# Surface temperature of a thick polishing pad: friction heating against slurry cooling

## Premises and conventions

I follow one element of a soft poromeric pad as it is carried around by the platen. Depth into the pad is $x\ge 0$, with $x=0$ at the polishing surface, and $t$ is the time since polishing began. The temperature rise $\Theta(x,t)$ is measured from the slurry temperature $T_0$. I assume the following.

1. Heat flows along $x$ alone. The pad has constant conductivity $k$ and constant heat capacity per volume $C$.
2. The pad is thick: it fills the half-space $x>0$. I put a finite thickness back in later, with a bound on its effect.
3. The pad starts at the slurry temperature, so $\Theta(x,0)=0$.
4. Friction delivers a constant flux $q$ to the pad surface. This $q$ is the average over one orbit of the pad element, and I justify its use below.
5. The slurry stays at $T_0$ and removes the flux $h\,\Theta(0,t)$, with the same coefficient $h>0$ throughout the orbit.

What friction delivers and the slurry does not remove must enter the pad. The problem is therefore

$$C\,\frac{\partial\Theta}{\partial t}=k\,\frac{\partial^2\Theta}{\partial x^2},\qquad -k\,\frac{\partial\Theta}{\partial x}\Big|_{x=0}=q-h\,\Theta(0,t),$$

with $\Theta$ bounded at large depth. I write

$$\alpha=\frac{k}{C},\qquad e_p=\sqrt{kC},\qquad s=\frac{h\sqrt t}{e_p}.$$

Here $\alpha$ is the diffusivity and $e_p$ the effusivity of the pad. They satisfy $k/\sqrt\alpha=e_p$. The number $s$ is dimensionless, and $s^2=t/t_h$ with the time scale $t_h=e_p^2/h^2$.

## Step 1: the Laplace transform

For $p>0$ let $\bar\Theta(x,p)=\int_0^\infty e^{-pt}\,\Theta(x,t)\,dt$. Since the initial rise is zero, the heat equation becomes $p\bar\Theta=\alpha\,\bar\Theta''$. Its bounded solution is $\bar\Theta=A\,e^{-x\sqrt{p/\alpha}}$. The surface condition then reads

$$e_p\sqrt p\,A=\frac qp-hA,$$

and hence

$$\bar\Theta(x,p)=\frac{q}{p}\,\frac{e^{-x\sqrt{p/\alpha}}}{h+e_p\sqrt p}.$$

## Step 2: inversion by a positive integral

I avoid a contour integral by writing the denominator as

$$\frac{1}{h+e_p\sqrt p}=\int_0^\infty e^{-hu}\,e^{-e_p u\sqrt p}\,du .$$

The standard transform pair

$$\int_0^\infty e^{-pt}\,\operatorname{erfc}\!\Big(\frac{a}{2\sqrt t}\Big)dt=\frac{e^{-a\sqrt p}}{p},\qquad a\ge0,$$

applies with $a=x/\sqrt\alpha+e_pu$. All integrands are positive, so Tonelli's theorem allows the $t$ and $u$ integrals to be exchanged. By uniqueness of the transform,

$$\Theta(x,t)=q\int_0^\infty e^{-hu}\,\operatorname{erfc}\!\Big(\frac{x/\sqrt\alpha+e_pu}{2\sqrt t}\Big)du .$$

One fact can be read off at once. For $a>0$ the function $\operatorname{erfc}(a/2\sqrt t)$ grows with $t$, so $\Theta(x,t)$ grows with time at every depth. I need this twice below.

## Step 3: closed form

I set $v=e_pu/(2\sqrt t)$ and $\xi=x/(2\sqrt{\alpha t})$. Then $hu=2sv$, and

$$\Theta=\frac qh\int_0^\infty 2s\,e^{-2sv}\operatorname{erfc}(\xi+v)\,dv .$$

Integration by parts, with $\frac{d}{dv}\operatorname{erfc}(\xi+v)=-\frac{2}{\sqrt\pi}e^{-(\xi+v)^2}$, gives

$$\Theta=\frac qh\left[\operatorname{erfc}\xi-\frac{2}{\sqrt\pi}\int_0^\infty e^{-2sv-(\xi+v)^2}dv\right].$$

Completing the square,

$$2sv+(\xi+v)^2=(v+\xi+s)^2-s^2-2s\xi ,$$

so that

$$\Theta(x,t)=\frac qh\left[\operatorname{erfc}\xi-e^{s^2+2s\xi}\operatorname{erfc}(\xi+s)\right].$$

At the surface $\xi=0$, and the rise $S(t)=\Theta(0,t)$ is

$$\boxed{S(t)=\frac qh\left[1-e^{s^2}\operatorname{erfc}(s)\right],\qquad s=\frac{h\sqrt t}{e_p}}$$

## Step 4: early and late times

The relative deficit from the plateau $q/h$ is

$$D(s)=1-\frac{hS}{q}=e^{s^2}\operatorname{erfc}(s)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-v^2-2sv}\,dv .$$

**Early.** For $y\ge0$ we have $y-y^2/2\le 1-e^{-y}\le y$. With $y=2sv$, integration against $\frac{2}{\sqrt\pi}e^{-v^2}$ yields

$$\frac{2s}{\sqrt\pi}-s^2\;\le\;1-D(s)\;\le\;\frac{2s}{\sqrt\pi}.$$

To leading order as $s\to0$, $S\simeq 2q\sqrt t/(e_p\sqrt\pi)$. The coefficient $h$ has dropped out: the first warming is set by flux and effusivity.

**Late.** I substitute $w=2sv$:

$$D(s)=\frac{1}{s\sqrt\pi}\int_0^\infty e^{-w}\,e^{-w^2/(4s^2)}\,dw .$$

Since $1-y\le e^{-y}\le1$ for $y\ge0$, and $\int_0^\infty w^2e^{-w}dw=2$,

$$\frac{1}{s\sqrt\pi}\left(1-\frac{1}{2s^2}\right)\le D(s)\le\frac{1}{s\sqrt\pi}.$$

The approach to $q/h$ is therefore algebraic, with $D\simeq 1/(s\sqrt\pi)\propto t^{-1/2}$. To leading order a small deficit $\delta$ is reached at

$$t_\delta\simeq\frac{t_h}{\pi\delta^2},$$

so a deficit ten times smaller takes a hundred times longer.

The surface balance explains the slow tail. The flux entering the pad is $q-hS=qD$, so $D$ is the share of the delivered heat that still soaks into the pad. A half-space whose surface is held at the rise $q/h$ has the transformed surface flux $e_p\sqrt p\,(q/h)/p$, which inverts to $e_p(q/h)/\sqrt{\pi t}$. This equals $q/(s\sqrt\pi)$. The late deficit is thus the heat drawn by a deep pad under an almost steady surface.

The plot below shows the surface rise $hS/q$ and the deficit $D$ of the half-space against $s$, together with their leading early and late laws. The rise approaches the early law towards small $s$, while the deficit merges with the late law towards large $s$. Where the rise and the deficit cross, the slurry removes half of the delivered heat and the other half soaks into the pad.

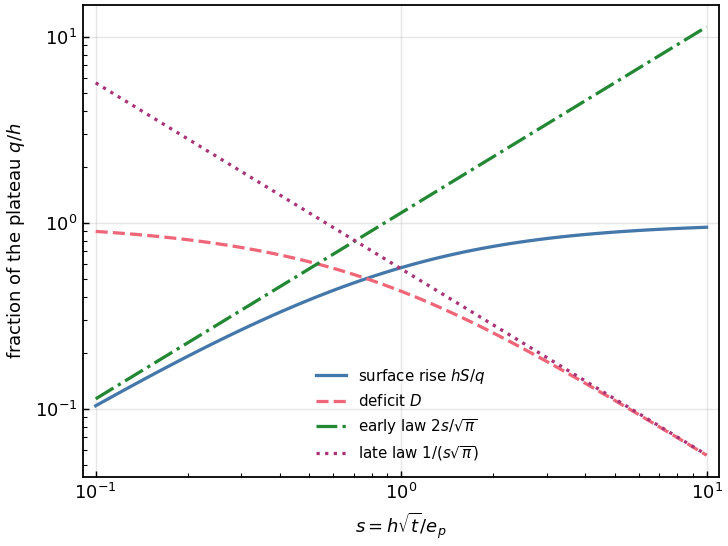

## Step 5: why the orbit average may be used

The actual flux $f(t)\ge0$ comes in pulses, one per passage under the wafer. Let $f$ have period $\tau$ and mean $q$, with $f=0$ for $t<0$. The problem is linear with constant coefficients, so Duhamel's theorem gives the actual rise in the half-space:

$$\theta(x,t)=\int_0^t f(t')\,\frac1q\,\dot\Theta(x,t-t')\,dt',\qquad \dot\Theta\ge0 ,$$

where the dot is the time derivative.

I average over the preceding period, $\langle\theta\rangle(x,t)=\frac1\tau\int_{t-\tau}^{t}\theta(x,t')\,dt'$, with $\theta=0$ before the start. This average obeys the same equations, driven by the running average $g(t)$ of $f$. For $t\ge\tau$ we have $g=q$. For $0<t<\tau$ we have $0\le g\le q$, because $f$ is nonnegative. The kernel is nonnegative too, so

$$\Theta(x,t-\tau)\le\langle\theta\rangle(x,t)\le\Theta(x,t),\qquad t\ge\tau .$$

The constant-flux formula thus brackets the running average to within a delay of one period. It does not describe the temperature spike inside a passage.

## Step 6: how thick is thick

Now let the pad have thickness $d$ and rest on a platen held at $T_0$. Let $W$ be the orbit-averaged rise in the half-space minus that in the finite pad, for $0\le x\le d$. It obeys the heat equation with

$$W(x,0)=0,\qquad k\,\frac{\partial W}{\partial x}\Big|_{0}=h\,W(0,t),\qquad W(d,t)=\langle\theta\rangle(d,t)\ge0 .$$

By the maximum principle, a positive maximum of $W$ occurs on the boundary. It cannot sit at $x=0$, because there $\partial W/\partial x=hW/k>0$ and $W$ would be larger just inside. The same argument with reversed sign excludes a negative minimum. Hence $W$ lies between zero and the largest value of $\langle\theta\rangle(d,t')$ for $t'\le t$. That value is at most $\Theta(d,t)$, since $\langle\theta\rangle\le\Theta$ and $\Theta$ grows with time.

Combined with Step 5, the orbit-averaged surface rise $S_d$ of the finite pad satisfies

$$S(t-\tau)-\Theta(d,t)\;\le\;S_d(t)\;\le\;S(t),\qquad t\ge\tau .$$

Under a constant flux, the steady profile in this pad is linear and conducts $kS_\infty/d$ to the platen. The balance $q=hS_\infty+kS_\infty/d$ gives $S_\infty=q/(h+k/d)$, which tends to $q/h$ as $d\to\infty$.

## Numerical illustration: a poromeric pad in silicon final polishing

I take a model pad and model operating conditions. All values in the table are assumed, so the results belong to this model.

| Quantity | Value |
|---|---|
| friction coefficient $\mu$ | 0.3 |
| wafer pressure $P$ | 10 kPa |
| sliding speed $V$ | 1 m/s |
| fraction of the orbit under the wafer, $\phi$ | 0.3 |
| share of friction heat delivered to the pad, $\beta$ | 0.5 |
| slurry coefficient $h$ | 500 W/(m² K) |
| pad conductivity $k$ | 0.1 W/(m K) |
| pad heat capacity per volume $C$ | 10⁶ J/(m³ K) |
| pad thickness $d$ | 3 mm |
| orbit period $\tau$ | 1 s |
| polishing time $t$ | 10 s |

Friction produces $\mu PV$ per contact area. With constant $\mu$, $P$ and $V$ during contact, the orbit average is

$$q=\beta\,\phi\,\mu PV .$$

This gives $q$ = 450 W/m², and a half-space plateau $q/h$ = 0.900 K.

The time scale is $t_h=kC/h^2$ = 0.400 s, so $s=\sqrt{t/t_h}$ = 5. The boxed result then gives

- a relative deficit $D$ = 0.1107, between the late-time bounds 0.1106 and 0.1128;
- a surface rise $S$ = 0.800 K above the slurry temperature.

For the finite pad, the half-space rise at the platen depth is $\Theta(d,t)$ = 0.0224 K, and one period earlier the surface rise was $S(t-\tau)$ = 0.795 K. The orbit-averaged surface rise of the model pad therefore lies between 0.773 K and 0.800 K.

The half-space deficit falls to one tenth at $t$ = 12.3 s. The leading law puts a deficit of one hundredth at 1270 s. By then the diffusion length $\sqrt{\alpha t}$ would be 11.3 mm, more than the pad thickness, so the platen matters. Under the constant flux $q$, the steady rise of the finite pad is $S_\infty$ = 0.844 K, more than one hundredth below $q/h$.